# Why is the Hannay angle of the generalised oscillator minus the derivative of its Berry phase, and what area does it measure?

I am studying the generalised oscillator

$$H=\tfrac12\left[Xq^2+Y(qp+pq)+Zp^2\right],\qquad \omega=\sqrt{XZ-Y^2},$$

with coefficients $X,Y,Z$ carried slowly round a closed loop. The $n$-th level is supposed to acquire a Berry phase $\gamma_n$, and the classical motion a Hannay angle $\Delta\theta=-\partial\gamma_n/\partial n$.

How are the two obtained independently, with their signs? Why does the cross term $Y$ matter, and in what sense is the result a hyperbolic area? I would also like to see it worked out for a Bogoliubov mode of a $^{23}\mathrm{Na}$ condensate, where I cannot tell which quantity plays the part of $Y$.

---

## Answer

Completing the square in $H$ leaves two numbers that fix the shape of the oscillator's orbits. Both phases are the same line integral in the plane of these two numbers, and Green's theorem turns that integral into an area.

### 1. Premises and conventions

1. There is one canonical pair, with $[q,p]=i\hbar$ in the quantum problem and Poisson bracket $\{q,p\}=1$ in the classical one. Both variables are scaled to the dimension of the square root of an action, so $X$, $Y$ and $Z$ are angular frequencies.
2. The coefficients are real, with $Z>0$ and $XZ-Y^2>0$ on the whole loop. Then $H$ is positive definite and the classical orbits at fixed coefficients are ellipses.
3. The coefficients are smooth functions of $t/T$ and take the same values at $t=0$ and $t=T$. The adiabatic limit is $T\to\infty$ with the loop held fixed. By premise 2 and continuity, $\omega$ has a positive minimum on the loop.

The signs are fixed as follows. A quantum state that starts in the $n$-th level, of energy $E_n$, returns multiplied by

$$\exp\left(i\gamma_n-\frac{i}{\hbar}\int_0^T E_n\,dt\right).$$

The classical angle variable $\theta$ increases at the rate $+\omega$ when the coefficients are frozen, and over the loop it advances by

$$\theta(T)-\theta(0)=\int_0^T\omega\,dt+\Delta\theta .$$

Both definitions are understood in the adiabatic limit.

### 2. Completing the square

Define

$$s=\frac{Y}{Z},\qquad r=\frac{\omega}{Z}>0. \tag{1}$$

Then $Y=Zs$, and $XZ=\omega^2+Y^2$ gives $X=Z(s^2+r^2)$. With the order of the operators kept,

$$(p+sq)^2=p^2+s(qp+pq)+s^2q^2 ,$$

so that, classically and quantum mechanically,

$$H=\frac Z2\left(P^2+r^2q^2\right),\qquad P=p+sq. \tag{2}$$

Since $q$ commutes with itself, $[q,P]=i\hbar$. Equation (2) is therefore an ordinary oscillator of mass $1/Z$ and frequency $Zr=\omega$ in the variables $q,P$. The number $r$ sets the aspect ratio of its ellipse, and $s$ shears the ellipse in the $q,p$ plane.

Both calculations use the amplitude

$$b=\frac{rq+iP}{\sqrt{2r}},\qquad q=\frac{b+b^*}{\sqrt{2r}}. \tag{3}$$

Classically $H=\omega|b|^2$. In the quantum problem $b^*$ becomes $b^\dagger$, the commutator is $[b,b^\dagger]=\hbar$, and $H=\omega(b^\dagger b+\hbar/2)$. Hence $b/\sqrt\hbar$ is the lowering operator, and

$$E_n=\left(n+\tfrac12\right)\hbar\omega,\qquad n=0,1,2,\dots$$

### 3. The eigenfunctions

In the position representation $p=-i\hbar\,\partial_q$. For any differentiable $f(q)$ the product rule gives

$$(p+sq)\,e^{-isq^2/2\hbar}f=e^{-isq^2/2\hbar}\,pf ,$$

because the derivative of the exponential cancels the term $sq$. The phase factor thus converts (2) into the ordinary oscillator $Z(p^2+r^2q^2)/2$, whose normalised eigenfunctions are Hermite functions. The eigenfunctions of $H$ are

$$\psi_n=e^{-isq^2/2\hbar}f_n,\qquad f_n=\left(\frac{r}{\pi\hbar}\right)^{1/4}\frac{\mathrm H_n\!\left(q\sqrt{r/\hbar}\right)}{\sqrt{2^n n!}}\;e^{-rq^2/2\hbar}, \tag{4}$$

where $\mathrm H_n$ is the Hermite polynomial with leading coefficient $2^n$. The functions $f_n$ are real, and with these phases $b\,\psi_n=\sqrt{n\hbar}\,\psi_{n-1}$. Each $\psi_n$ is a single-valued function of $s$ and $r$, so it returns to itself at the end of the loop.

We need the mean of $q^2$. Square the expression for $q$ in (3). The terms $b^2$ and $b^{\dagger2}$ have no diagonal elements, and $bb^\dagger+b^\dagger b$ has the eigenvalue $(2n+1)\hbar$. Therefore

$$\langle q^2\rangle_n=\left(n+\tfrac12\right)\frac{\hbar}{r}. \tag{5}$$

### 4. The Berry phase

The levels are non-degenerate, their spacing $\hbar\omega$ is bounded away from zero, and $H$ depends smoothly on time while its domain remains that of the ordinary oscillator. Under these conditions the adiabatic theorem applies: as $T\to\infty$, a state that starts in $\psi_n$ follows the instantaneous $\psi_n$ up to a phase. Write it as

$$\Psi(t)=e^{i\gamma_n(t)}\exp\left(-\frac i\hbar\int_0^tE_n\,dt'\right)\psi_n(t).$$

Insert this in $i\hbar\,\partial_t\Psi=H\Psi$ and project on $\psi_n$. The terms containing $E_n$ cancel, leaving $\dot\gamma_n=i\langle\psi_n|\dot\psi_n\rangle$. Over the loop,

$$\gamma_n=\oint i\langle\psi_n|d\psi_n\rangle ,$$

where $d$ acts on the parameters. A different choice of phases, $\psi_n\to e^{i\lambda}\psi_n$ with $\lambda$ a smooth single-valued function of the coefficients, adds $-\oint d\lambda=0$ and leaves $\gamma_n$ unchanged.

From (4),

$$d\psi_n=e^{-isq^2/2\hbar}\left(df_n-\frac{iq^2}{2\hbar}f_n\,ds\right),$$

and so

$$i\langle\psi_n|d\psi_n\rangle=i\int f_n\,df_n\,dq+\frac{\langle q^2\rangle_n}{2\hbar}\,ds .$$

The first term is $\tfrac i2\,d\!\int f_n^2\,dq$, which vanishes because the norm is constant. The second is given by (5). The Berry phase is

$$\boxed{\;\gamma_n=\left(n+\tfrac12\right)\oint\frac{ds}{2r}=\left(n+\tfrac12\right)\oint\frac{Z}{2\omega}\,d\!\left(\frac YZ\right)\;} \tag{6}$$

This shows why the cross term matters. If $Y/Z$ is constant along the loop, and in particular if $Y=0$, then $ds=0$ and the phase vanishes, however $X$ and $Z$ vary.

### 5. The Hannay angle

Define $I$ and $\theta$ by $b=\sqrt I\,e^{-i\theta}$, that is,

$$q=\sqrt{\frac{2I}{r}}\cos\theta,\qquad p=-\sqrt{2Ir}\,\sin\theta-sq .$$

Differentiation gives $\partial_\theta q\,\partial_Ip-\partial_Iq\,\partial_\theta p=1$, so $\theta$ and $I$ are canonical. Since $H=\omega I$, they are the angle and the action of the frozen oscillator.

Hamilton's equations hold for any time dependence of the coefficients:

$$\dot q=Yq+Zp=ZP,\qquad \dot p=-Xq-Yp .$$

The variable $P$ also depends on time through $s$:

$$\dot P=\dot p+s\dot q+\dot s\,q=-Zr^2q+\dot s\,q .$$

Now differentiate $b=(\sqrt r\,q+iP/\sqrt r)/\sqrt2$. The terms proportional to $Z$ combine to $-i\omega b$. The change of $r$ gives $(\dot r/2r)\,b^*$. The term $\dot s\,q$ gives $i\dot s\,q/\sqrt{2r}$, which by (3) equals $i\dot s\,(b+b^*)/2r$. Together,

$$\dot b=-i\left(\omega-\frac{\dot s}{2r}\right)b+\kappa\,b^*,\qquad \kappa=\frac{\dot r+i\dot s}{2r}. \tag{7}$$

No slowness has been used in (7). It remains to show that the term in $b^*$ drops out as $T\to\infty$. Put

$$b=\beta\,e^{-i\Phi},\qquad \Phi(t)=\int_0^t\left(\omega-\frac{\dot s}{2r}\right)dt' ,$$

which turns (7) into

$$\dot\beta=\kappa\,e^{2i\Phi}\beta^* .$$

By premise 3, $\kappa$ is of order $1/T$, and $\int_0^T|\kappa|\,dt$ does not depend on $T$. The inequality $d|\beta|/dt\le|\kappa||\beta|$ then bounds $|\beta|$ by $|\beta(0)|\exp\int_0^T|\kappa|\,dt$, uniformly in $T$. For large enough $T$ the rate $\dot\Phi$ exceeds half the minimum of $\omega$, so we may divide by it and integrate by parts:

$$\beta(T)-\beta(0)=\left[\frac{\kappa\beta^*e^{2i\Phi}}{2i\dot\Phi}\right]_0^T-\int_0^Te^{2i\Phi}\,\frac{d}{dt}\left(\frac{\kappa\beta^*}{2i\dot\Phi}\right)dt .$$

The boundary term is of order $1/T$. Under the integral, $\dot\kappa$ is of order $1/T^2$, while $\dot\beta$ and $\ddot\Phi$ are of order $1/T$ and are multiplied by $\kappa$. The integrand is thus of order $1/T^2$ on an interval of length $T$, and

$$\beta(T)=\beta(0)+O(1/T).$$

The modulus of this relation says that the action $I=|\beta|^2$ returns to its initial value in the adiabatic limit. For $I\neq0$ its phase says that $\theta$ advances by $\Phi(T)$. Subtracting $\int\omega\,dt$ leaves

$$\boxed{\;\Delta\theta=-\oint\frac{ds}{2r}=-\oint\frac{Z}{2\omega}\,d\!\left(\frac YZ\right)\;} \tag{8}$$

The result is independent of the initial action and of the initial angle.

### 6. Why one is minus the derivative of the other

Comparing (6) with (8),

$$\gamma_n=-\left(n+\tfrac12\right)\Delta\theta,\qquad \Delta\theta=-(\gamma_{n+1}-\gamma_n)=-\frac{\partial\gamma_n}{\partial n}. \tag{9}$$

Because $\gamma_n$ is linear in $n$, the difference and the derivative coincide, and the relation holds down to $n=0$.

The minus sign can be traced in a finite superposition $\sum_nc_n\psi_n$, for which

$$\langle b\rangle=\sum_n\sqrt{(n+1)\hbar}\;c_n^*\,c_{n+1}.$$

After the loop, each $c_n$ has been multiplied by its own dynamical and geometric phase factors. Every term of the sum, and hence $\langle b\rangle$, is multiplied by

$$\exp\left[-i\int_0^T\omega\,dt+i(\gamma_{n+1}-\gamma_n)\right].$$

The Heisenberg equations are linear and have the form of Hamilton's equations, so $\langle b\rangle$ also obeys (7). It is therefore multiplied by $\exp[-i\int\omega\,dt-i\Delta\theta]$. Equating the two factors reproduces (9) modulo $2\pi$. The Hannay angle is minus the relative geometric phase of neighbouring levels. The part of $\gamma_n$ that comes from the $\tfrac12$ is common to all levels and cancels in $\langle b\rangle$.

### 7. The hyperbolic area

Multiplying $X$, $Y$ and $Z$ by a common positive factor changes neither $s$ nor $r$. The phases therefore depend on the path of the normalised coefficients

$$u_0=\frac{X+Z}{2\omega},\qquad u_1=\frac{X-Z}{2\omega},\qquad u_2=\frac Y\omega .$$

The definition of $\omega$ becomes $u_0^2-u_1^2-u_2^2=1$ with $u_0>0$. This is one sheet of a hyperboloid. With the metric $d\ell^2=du_1^2+du_2^2-du_0^2$ it is the hyperbolic plane of curvature $-1$.

To express the metric in $s$ and $r$, use

$$\frac Z\omega=\frac1r,\qquad \frac Y\omega=\frac sr,\qquad \frac X\omega=\frac{s^2+r^2}{r}.$$

Since $du_0^2-du_1^2=d(X/\omega)\,d(Z/\omega)$,

$$d\ell^2=\left(\frac{ds}{r}-\frac{s\,dr}{r^2}\right)^2+\frac{dr}{r^2}\left[\frac{2s\,ds}{r}+\left(1-\frac{s^2}{r^2}\right)dr\right]=\frac{ds^2+dr^2}{r^2}.$$

So $s$ and $r$ are the coordinates of the Poincaré half-plane $r>0$, whose area element is $ds\,dr/r^2$.

Take $s$ as the horizontal axis and $r$ as the vertical one. For a simple anticlockwise loop that bounds a region $D$, Green's theorem gives

$$\oint\frac{ds}{r}=-\iint_D\frac{\partial}{\partial r}\left(\frac1r\right)ds\,dr=\iint_D\frac{ds\,dr}{r^2}.$$

Let $\mathcal A$ denote the signed hyperbolic area, positive for an anticlockwise loop and negative for a clockwise one. If the loop crosses itself, each region is counted with its winding number. Then (6) and (8) read

$$\boxed{\;\gamma_n=\left(n+\tfrac12\right)\frac{\mathcal A}{2},\qquad \Delta\theta=-\frac{\mathcal A}{2}\;} \tag{10}$$

Both change sign when the loop is reversed, and both vanish for a path that goes out and returns along itself.

### 8. A Bogoliubov mode as a generalised oscillator

Take a uniform Bose gas of atoms of mass $m$ in a periodic box of volume $V$, with a contact interaction of strength $g>0$ and kinetic energies $\epsilon_k=\hbar^2k^2/2m$. The model includes an assumed control that lowers the energy of the zero-momentum orbital by $\hbar\Omega/2$ relative to all the others. With the chemical potential $\mu$ subtracted, the Hamiltonian is

$$K=\sum_{\mathbf k}(\epsilon_k-\mu)\,a_{\mathbf k}^\dagger a_{\mathbf k}+\frac{g}{2V}\sum_{\mathbf k,\mathbf k',\mathbf l}a_{\mathbf k+\mathbf l}^\dagger a_{\mathbf k'-\mathbf l}^\dagger a_{\mathbf k'}a_{\mathbf k}-\frac{\hbar\Omega}{2}\,a_0^\dagger a_0 .$$

We adopt the Bogoliubov approximation as a further premise. The operator $a_0$ is replaced by the number $\sqrt{N_0}\,e^{i\varphi/2}$ with $N_0$ fixed, terms up to second order in the other modes are kept, and their back-action on the condensate is dropped. With $\mu=gN_0/V$, the condensate obeys $i\hbar\dot a_0=-(\hbar\Omega/2)\,a_0$, so $\dot\varphi=\Omega$.

The direct and exchange terms each add $\mu$ to the energy of a mode with $\mathbf k\ne0$. The terms with two condensate operators of the same kind create or destroy pairs. The quadratic part of $K$ is therefore

$$\sum_{\mathbf k\neq0}\left[(\epsilon_k+\mu)\,a_{\mathbf k}^\dagger a_{\mathbf k}+\frac\mu2\left(e^{i\varphi}a_{\mathbf k}^\dagger a_{-\mathbf k}^\dagger+e^{-i\varphi}a_{\mathbf k}a_{-\mathbf k}\right)\right].$$

Introduce standing waves by $a_{\pm\mathbf k}=(a\pm ia')/\sqrt2$. Then $a_{\mathbf k}a_{-\mathbf k}=(a^2+a'^2)/2$, and the pair $\pm\mathbf k$, which occurs twice in the sum, separates into two identical independent oscillators. Writing $\epsilon$ for $\epsilon_k$ and choosing the zero of energy by symmetric ordering, the cosine mode has

$$H=(\epsilon+\mu)\left(a^\dagger a+\tfrac12\right)+\frac\mu2\left(e^{i\varphi}a^{\dagger2}+e^{-i\varphi}a^2\right). \tag{11}$$

Substituting $a=(q+ip)/\sqrt{2\hbar}$ gives

$$a^\dagger a+\tfrac12=\frac{q^2+p^2}{2\hbar},\qquad a^{\dagger2}=\frac{q^2-p^2-i(qp+pq)}{2\hbar},$$

and we read off

$$\hbar X=\epsilon+\mu+\mu\cos\varphi,\qquad \hbar Y=\mu\sin\varphi,\qquad \hbar Z=\epsilon+\mu-\mu\cos\varphi .$$

Thus $\hbar Y$ is the imaginary part of the pairing amplitude $\mu e^{i\varphi}$. The frequency is given by

$$\hbar\omega=\sqrt{\epsilon(\epsilon+2\mu)},$$

which is the Bogoliubov dispersion and does not depend on $\varphi$. Premise 2 holds for every $k\neq0$.

Define $\rho>0$ by

$$\cosh\rho=\frac{\epsilon+\mu}{\hbar\omega},\qquad \sinh\rho=\frac{\mu}{\hbar\omega}.$$

Then $(u_0,u_1,u_2)=(\cosh\rho,\ \sinh\rho\cos\varphi,\ \sinh\rho\sin\varphi)$. As $\varphi$ increases from $0$ to $2\pi$ at fixed $\epsilon$ and $\mu$, this point traces a circle of hyperbolic radius $\rho$. In the half-plane,

$$r=\frac{1}{\cosh\rho-\sinh\rho\cos\varphi},\qquad s=r\sinh\rho\sin\varphi .$$

Differentiating, and then using $\sinh\rho\cos\varphi=\cosh\rho-1/r$, we find

$$\frac1r\frac{ds}{d\varphi}=r\left(\sinh\rho\cosh\rho\cos\varphi-\sinh^2\rho\right)=r-\cosh\rho .$$

The integral of $r$ over one turn is $2\pi/\sqrt{\cosh^2\rho-\sinh^2\rho}=2\pi$. Hence $\mathcal A=-2\pi(\cosh\rho-1)$, the sign showing that increasing $\varphi$ runs clockwise in the half-plane. By (10),

$$\Delta\theta=\pi(\cosh\rho-1),\qquad \gamma_n=-\left(n+\tfrac12\right)\pi(\cosh\rho-1). \tag{12}$$

The Hellmann–Feynman theorem applied to (11) gives $\langle a^\dagger a\rangle_n+\tfrac12=\partial E_n/\partial\epsilon=(n+\tfrac12)\cosh\rho$. The mean number of atoms in the ground state of the mode is therefore $\bar N=(\cosh\rho-1)/2$, and

$$\Delta\theta=2\pi\bar N .$$

### 9. The same loop at finite speed

For constant $\Omega=2\pi/T$ the mode can be solved without the adiabatic theorem. Put $\Psi=U\Psi'$ with $U=\exp(i\varphi\,a^\dagger a/2)$ and $\varphi=\Omega t$. Since $Ua^\dagger U^\dagger=e^{i\varphi/2}a^\dagger$, the state $\Psi'$ evolves under the time-independent Hamiltonian

$$H'=H\big|_{\varphi=0}+\frac{\hbar\Omega}{2}\,a^\dagger a .$$

This is (11) at $\varphi=0$ with $\epsilon$ replaced by $\epsilon+\hbar\Omega/2$, minus the constant $\hbar\Omega/4$. Its levels are $(n+\tfrac12)\hbar\omega'-\hbar\Omega/4$, where

$$\hbar\omega'=\sqrt{\left(\epsilon+\mu+\frac{\pi\hbar}{T}\right)^2-\mu^2}.$$

If the control lowered the mode by the same $\hbar\Omega/2$ as the condensate, the two shifts of $\epsilon$ would cancel and $\omega'$ would equal $\omega$. This is why the model specifies a relative shift.

At $t=T$ the operator $U=e^{i\pi a^\dagger a}$ is the parity, equal to $(-1)^n$ on the $n$-th eigenstate of $H'$. That state returns to itself with the phase

$$n\pi-\left(n+\tfrac12\right)\omega'T+\frac\pi2=-\left(n+\tfrac12\right)(\omega T+\Theta),$$

where

$$\Theta=(\omega'-\omega)T-\pi . \tag{13}$$

The first and second derivatives of $\hbar\omega$ with respect to $\epsilon$ are $\cosh\rho$ and $-\sinh^2\rho/\hbar\omega$. Taylor expansion in the shift $\pi\hbar/T$ then gives

$$\Theta=\pi(\cosh\rho-1)-\frac{\pi^2\sinh^2\rho}{2\omega T}+O(T^{-2}). \tag{14}$$

As $T\to\infty$ the eigenstates of $H'$ tend to the $\psi_n$ and $\Theta$ tends to $\Delta\theta$. This recovers (12), including its sign and the $\tfrac12$, and supplies the leading finite-duration correction to the phases of the eigenstates of $H'$.

### 10. Numbers for a sodium condensate

Take $^{23}\mathrm{Na}$ atoms of mass 23 amu and a mode of wavelength $2\pi/k$ = 5 μm. For the interaction energy take an assumed value $\mu/h$ = 1000 Hz, with $h=2\pi\hbar$. The results below belong to the model with this assumed value and the assumed control of section 8.

The kinetic energy is $\epsilon/h$ = 347 Hz, and the mode frequency is $\omega/2\pi$ = 902 Hz. These give $\cosh\rho$ = 1.493, a circle of radius $\rho$ = 0.956, and a ground-state occupation $\bar N$ = 0.246.

One turn of $\varphi$ in the positive sense encloses the signed area $\mathcal A$ = -3.095. By (10), the Hannay angle is $\Delta\theta$ = 1.5476 rad. The Berry phases of the two lowest levels are $\gamma_0$ = -0.7738 rad and $\gamma_1$ = -2.3215 rad, and their difference $\gamma_1-\gamma_0$ is $-\Delta\theta$.

For three durations of the loop, (13) and (14) give:

| $T$ (ms) | Level shift $\hbar\Omega/2h$ (Hz) | $\omega T$ (rad) | $\Theta$ (rad) | $\Theta-\Delta\theta$ (rad) | $1/T$ term of (14) (rad) |
|---|---|---|---|---|---|
| 10 | 50 | 56.7 | 1.4489 | −0.0988 | −0.107 |
| 50 | 10 | 283.5 | 1.5266 | −0.0210 | −0.0214 |
| 250 | 2 | 1417.5 | 1.5434 | −0.00426 | −0.00427 |

The dynamical angle $\omega T$ grows in proportion to the duration, while the additional angle $\Theta$ approaches half the magnitude of the enclosed hyperbolic area. At $T$ = 250 ms it lies within one percent of the Hannay angle, 1.5476 rad.

The exact angle $\Theta$ of (13) is compared below with its expansion (14) to order $1/T$, as the duration of the loop is varied at the fixed wavelength of 5 μm and $\mu/h$ = 1000 Hz. Both curves approach the Hannay angle $\Delta\theta=-\mathcal A/2$ from below. The expansion overestimates the shortfall for the fastest loops, but at $T$ = 10 ms it already differs from the exact angle by only 0.0081 rad.

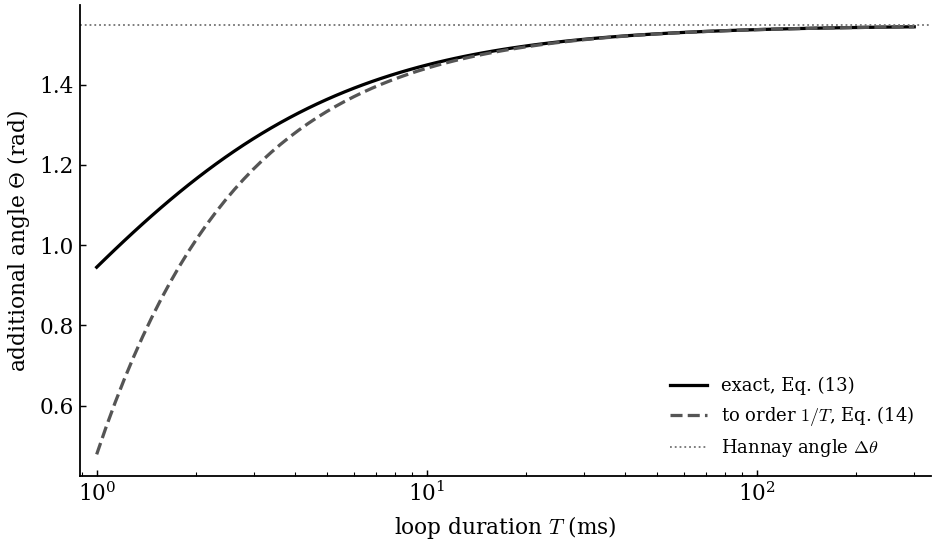

